Cover the legend. A half bridge switches an inductive load of $I = 40$ A at $V = 800$ V, and the energy of each switching edge is found by integrating voltage times current. If the current trace is displaced by a skew $\delta$ against the voltage trace, each edge energy is wrong by roughly $VI|\delta|$, or 32 µJ per nanosecond. The figure shows by what percentage the actual size of the error departs from this rule.

The solid curves are for idealized edges made of straight ramps, one after the other. The markers come from a circuit simulation with loop inductance and diode capacitance. Each colour stands for one edge.

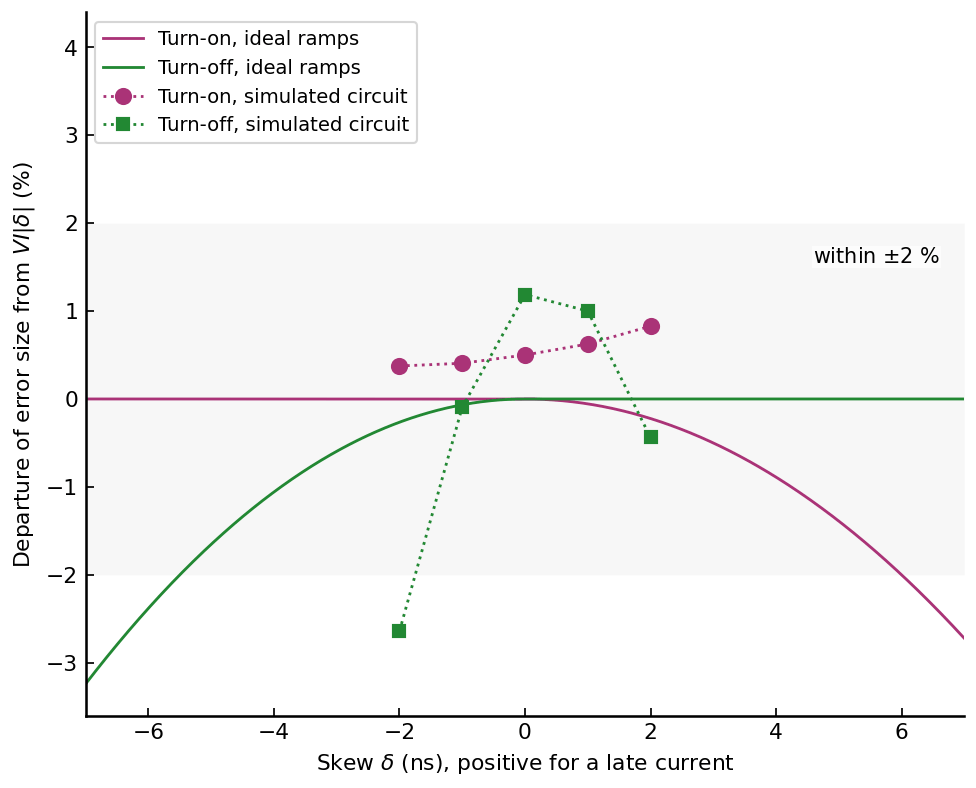

**Identify from shape alone:**

1. Which colour is turn-on, and which is turn-off?
2. One edge has ramps of 12 and 25 ns, the other of 18 and 14 ns. Which pair belongs to which colour?
3. Over what range of skew does $VI|\delta|$ hold to 2 % on both edges, for the ramps and for the simulated circuit?

**Line of reasoning**

*The edges.* Each solid curve is flat on one side of zero and bends down on the other. The rule is exact as long as the displaced current ramp still lies entirely at full voltage. It fails when the displacement pushes that ramp into the voltage ramp.

At turn-on the current rises first, and only then does the voltage fall. A late current therefore runs into the falling voltage, so the turn-on curve must bend at positive $\delta$: magenta. At turn-off the voltage rises first and the current falls afterwards. Here an early current causes the overlap, and the curve bends at negative $\delta$: green.

*The ramp times.* The overlap lasts for a time $|\delta|$. Within it, the voltage missing from $V$ and the gap between the displaced and the true current both scale with $|\delta|$ as well. The energy missing from $VI|\delta|$ therefore grows as $|\delta|^3$, and the relative departure as $\delta^2$. For ramp times $t_1$ and $t_2$ the size of this departure is $\delta^2/(6t_1t_2)$, so the curve reveals only the product of the two times. At the lower border of the grey band the departure is 0.02, which gives

$$t_1t_2=\frac{\delta^2}{0.12}.$$

Green crosses that border near −5.5 ns, so its product is about 252 ns², matching $18\times14$. Read the magenta crossing on the right and insert it in the same way: the result should single out $12\times25$. Which ramp of a pair is the current ramp cannot be told from the curvature, because exchanging the two times changes nothing.

*The range.* For the ramps, both edges stay within 2 % for any skew up to about 5.5 ns, early or late.

For the simulated circuit the range is narrower, and one marker sets it. Find the only one outside the band. Both edges pass at every calculated skew from −1 to +2 ns, while at −2 ns turn-off fails. The dotted lines merely join the points, so the exact limit between −2 and −1 ns remains open.

*Could ramp overlap explain that failure?* Compare the green squares with the green curve. From 0 to −2 ns the squares drop by almost 4 percentage points, the curve by only about 0.3. The squares also drop towards +2 ns, where the curve is perfectly flat. Overlap of straight ramps accounts for neither. Curved edges and ringing can both bend the response this way, and the figure does not separate them. The ramp formula is thus no useful correction for this circuit, even though the simple rule it was meant to refine works well.

The markers at zero skew need a word of their own. The error itself vanishes there, so they show the limiting error per nanosecond. Their height above zero means that the real slope is slightly steeper than $VI$, by about 1 % at turn-off and half that at turn-on.

*Good enough for what?* At −2 ns the rule predicts a turn-off error of 64 µJ and misses by 2.6 % of that, about 1.7 µJ. The turn-off energy is 462 µJ, so the miss is less than 0.4 % of the quantity being measured, whereas the skew error itself is about 14 %. Even the marker outside the band leaves $VI|\delta|$ a sound estimate of the damage done by skew.

These ranges belong to a fairly slow gate drive, with a 20 Ω resistor. With a faster drive and stronger ringing, the departures can become much larger, above all at turn-off.